## Post-yield slope of the stress–temperature curve with linear hardening

An aluminium film on a thick quartz wafer is strained by the difference in thermal expansion. Let $\sigma$ be the equal in-plane stress of the film, tension positive, $M$ its biaxial modulus, and $\Delta\alpha=\alpha_f-\alpha_s$ the expansion coefficient of the film minus that of the substrate. While the film yields with linear hardening,

$$
\frac{d\sigma}{dT}=-\Delta\alpha\,M\,\frac{2H}{2H+M}.
$$

Here $H>0$ is the uniaxial *plastic* hardening modulus, the slope of stress against plastic strain in a tensile test. It differs from the tangent modulus $E_t$, the slope against total strain. With Young's modulus $E$, adding the elastic and plastic strain increments gives $1/E_t=1/E+1/H$.

### Model and conventions

The $z$ axis is the film normal. The stress is uniform, and its components along $z$ vanish because the film surface is free of traction. Strains are small. The substrate is so thick that its in-plane strain is its free thermal strain, and the film stays bonded to it. Plastic flow conserves volume and does not depend on rate. $M$, $H$, $\alpha_f$ and $\alpha_s$ are constant over the temperature interval.

The equivalent stress and the increment of equivalent plastic strain are

$$
\sigma_e=\sqrt{\tfrac12\left[(\sigma_1-\sigma_2)^2+(\sigma_2-\sigma_3)^2+(\sigma_3-\sigma_1)^2\right]},\qquad
d\bar\varepsilon=\sqrt{\tfrac23\,d\varepsilon^p_{ij}\,d\varepsilon^p_{ij}} .
$$

In uniaxial tension they reduce to the tensile stress and the axial plastic strain increment. The tensile hardening law therefore reads $\sigma_e=Y+H\bar\varepsilon$, with $Y$ the initial yield stress.

The film grains have a $\langle111\rangle$ axis along the normal, and the wafer has its $c$ axis along the normal. The threefold axis of the wafer makes its thermal expansion isotropic in the plane.

### First derivation: strain increments and the flow rule

**Direction of flow.** Take the stress to be equibiaxial, $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{xy}=0$. The associated flow rule is $d\varepsilon^p_{ij}=d\bar\varepsilon\,\partial\sigma_e/\partial\sigma_{ij}$. At the stress state $(\sigma,\sigma,0)$, with $s=\operatorname{sgn}\sigma$, the derivatives are

$$
\frac{\partial\sigma_e}{\partial\sigma_1}=\frac{\partial\sigma_e}{\partial\sigma_2}=\frac{s}{2},\qquad
\frac{\partial\sigma_e}{\partial\sigma_3}=-s .
$$

Let $dp$ be the plastic strain increment in each in-plane direction. Then $dp=s\,d\bar\varepsilon/2$, or $d\bar\varepsilon=2s\,dp$. The normal plastic strain increment is $-2\,dp$.

**Hardening.** For the equibiaxial state $\sigma_e=|\sigma|=s\sigma$. The law $d\sigma_e=H\,d\bar\varepsilon$ becomes $s\,d\sigma=2Hs\,dp$, so

$$
d\sigma=2H\,dp .
$$

The factor 2 arises because an in-plane plastic strain $dp$ carries an equivalent plastic strain of magnitude $2|dp|$.

**Compatibility.** The in-plane strain increment of the film equals that of the substrate:

$$
\alpha_f\,dT+\frac{d\sigma}{M}+dp=\alpha_s\,dT .
$$

Substituting $dp=d\sigma/(2H)$ gives

$$
d\sigma\left(\frac1M+\frac1{2H}\right)=-\Delta\alpha\,dT,
$$

and solving for $d\sigma/dT$ gives the stated slope.

**Condition for flow.** Continued yielding needs $d\bar\varepsilon>0$, hence $s\,d\sigma>0$. By the last equation this means $-s\,\Delta\alpha\,dT>0$. For $\Delta\alpha>0$ a film at yield in tension flows on cooling, and a film at yield in compression flows on heating. Both branches have the same slope. With $dp=0$ the compatibility equation gives the elastic slope $-\Delta\alpha M$.

### Second derivation: minimum of the energy and plastic work

Start at $T_0$ without stress or plastic strain, take $\Delta\alpha>0$, and cool monotonically. The mechanical in-plane strain imposed on the film is

$$
e=\Delta\alpha\,(T_0-T)>0 .
$$

The postulate of this route is that the plastic strain reached at $e$ minimises the sum $\Phi$ of elastic energy and plastic work per volume.

**Trial plastic strains.** Let the in-plane principal plastic strains be $p+q$ and $p-q$. Volume conservation makes the normal one $-2p$. In each trial the plastic strain components grow from zero in fixed proportion, so that

$$
\bar\varepsilon=\sqrt{\tfrac23\left[(p+q)^2+(p-q)^2+4p^2\right]}=2\sqrt{p^2+\tfrac{q^2}{3}} .
$$

Out-of-plane plastic shears would raise $\bar\varepsilon$. They would leave the elastic energy unchanged, because the free surface lets the total out-of-plane strains follow them. They therefore vanish at the minimum.

**Elastic energy.** Once the out-of-plane strains have relaxed, the energy is a quadratic form in the in-plane elastic strains. A rotation by 120° about the film normal turns the deviatoric part of these strains by 240° in its own plane, so the threefold symmetry makes the form isotropic. With in-plane shear modulus $\mu>0$ and principal elastic strains $e_1,e_2$,

$$
W=\frac M4(e_1+e_2)^2+\frac\mu2(e_1-e_2)^2 .
$$

Inserting $e_1=e-p-q$ and $e_2=e-p+q$ gives $W=M(e-p)^2+2\mu q^2$.

**Minimisation.** The plastic work is $\int_0^{\bar\varepsilon}(Y+H\eta)\,d\eta=Y\bar\varepsilon+\tfrac12H\bar\varepsilon^2$, so

$$
\Phi=M(e-p)^2+2\mu q^2+Y\bar\varepsilon+\tfrac12H\bar\varepsilon^2 .
$$

At fixed $p$ each term that contains $q$ grows with $|q|$, so $q=0$. The equibiaxial form of the flow is thus a result here. A negative $p$ gives a larger $\Phi$ than $p=0$. For $p\ge0$,

$$
\Phi=M(e-p)^2+2Yp+2Hp^2,\qquad
\frac{\partial\Phi}{\partial p}=-2M(e-p)+2Y+4Hp .
$$

If $Me\le Y$, the minimum lies at $p=0$ and the film is elastic. If $Me>Y$, setting the derivative to zero gives

$$
p=\frac{Me-Y}{M+2H},\qquad
\sigma=M(e-p)=\frac{M(2He+Y)}{M+2H}.
$$

Since $de/dT=-\Delta\alpha$, differentiating $\sigma$ gives

$$
\frac{d\sigma}{dT}=-\Delta\alpha\,M\,\frac{2H}{2H+M},
$$

in agreement with the first derivation. The yield stress $Y$ shifts the line but does not change its slope.

### The hardening modulus from two slopes

Let $r$ be the plastic slope divided by the elastic slope. Then

$$
r=\frac{2H}{2H+M},\qquad H=\frac{M}{2}\,\frac{r}{1-r},\qquad
\frac{\delta H}{H}=\frac{1}{1-r}\,\frac{\delta r}{r}.
$$

The last relation is of first order in $\delta r$ at fixed $M$. The expansion mismatch cancels from $r$, but $M$ is still needed to obtain $H$.

### Numerical example: aluminium on quartz

**Biaxial modulus.** Apply an elastic in-plane strain $\varepsilon$ to a cubic crystal with its $[111]$ axis along the normal, and let $\zeta$ be the normal strain. Put $B=C_{11}+2C_{12}$. In the cubic axes each diagonal stress is $B(2\varepsilon+\zeta)/3$ and each off-diagonal stress is $\tau=2C_{44}(\zeta-\varepsilon)/3$. The stress along the normal is the diagonal stress plus $2\tau$, and it vanishes:

$$
B(2\varepsilon+\zeta)+4C_{44}(\zeta-\varepsilon)=0
\quad\Rightarrow\quad
\varepsilon-\zeta=\frac{3B\,\varepsilon}{B+4C_{44}} .
$$

The in-plane stress is the diagonal stress minus $\tau$, which is then $-3\tau=2C_{44}(\varepsilon-\zeta)$. Therefore

$$
M=\frac{6C_{44}B}{B+4C_{44}} .
$$

The compiled room-temperature values of Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $M=$ 114 GPa.

**Slopes.** The expansion of aluminium is 23.1 ppm/K at 293 K (Kaye and Laby Online). The in-plane expansion of the wafer is an assumed 13 ppm/K. The film has an assumed $H$ of 10 GPa and an assumed $Y$ of 50 MPa. It is cooled from a stress-free state at 393 K to 293 K. The results below belong to this model film.

| Quantity | Value |
|---|---|
| Elastic slope | −1.15 MPa/K |
| Temperature at first yield | 349 K |
| Post-yield slope | −0.172 MPa/K |
| Slope ratio $r$ | 0.150 |
| In-plane plastic strain at the end | 0.0484 % |
| Stress at the end | 59.7 MPa |

**Inversion.** Suppose a cooling run on a film with this $M$ gives stress rises of 1.15 MPa per kelvin before yield and 0.2 MPa per kelvin after it. Then $r=$ 0.174 and $H=$ 11.9 GPa. A relative uncertainty of 5 % in $r$ becomes 6.05 % in $H$.

The temperature $T$ is varied along the cooling run of the model film, with the stress-free temperature of 393 K, $Y=$ 50 MPa, $M$ and $\Delta\alpha$ held fixed. The stress follows the elastic line down to first yield at 349 K and then rises less steeply, with a constant slope. This slope is smaller for $H=$ 10 GPa than for $H=$ 50 GPa, while the yield temperature is the same for both.

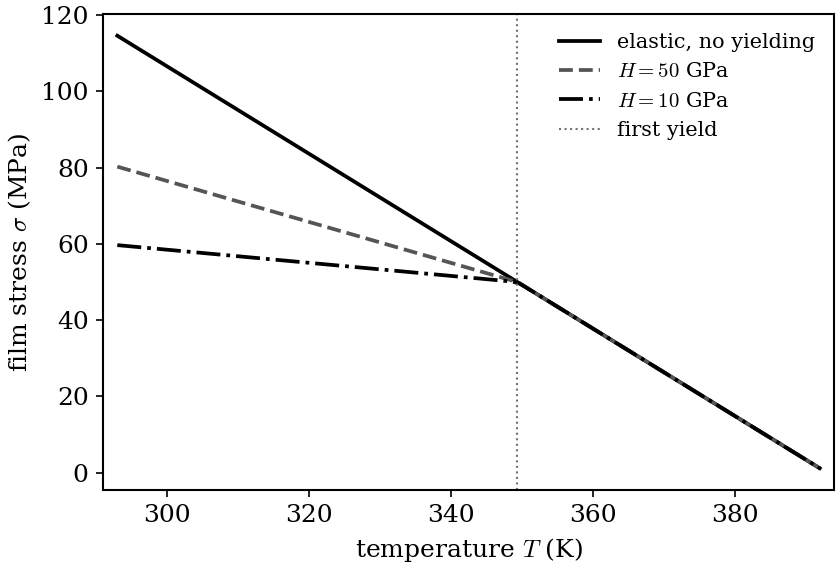

### What each route assumes

Both routes use the model stated at the start: a thick substrate, a uniform stress with a traction-free surface, constant coefficients, and rate-independent flow with linear hardening in the equivalent plastic strain.

- **The strain-increment route** assumes an equibiaxial stress, the associated flow rule and a film that is at yield. It follows one increment at a time, so earlier plastic strain may be present, and it covers yielding in tension and in compression.
- **The energy route** assumes the minimum postulate, trial plastic strains that grow in fixed proportion, an initial state free of stress and plastic strain, and monotonic cooling. It needs no flow rule, since the minimum itself selects the direction of plastic strain. It also yields the onset of flow and the full stress after yield.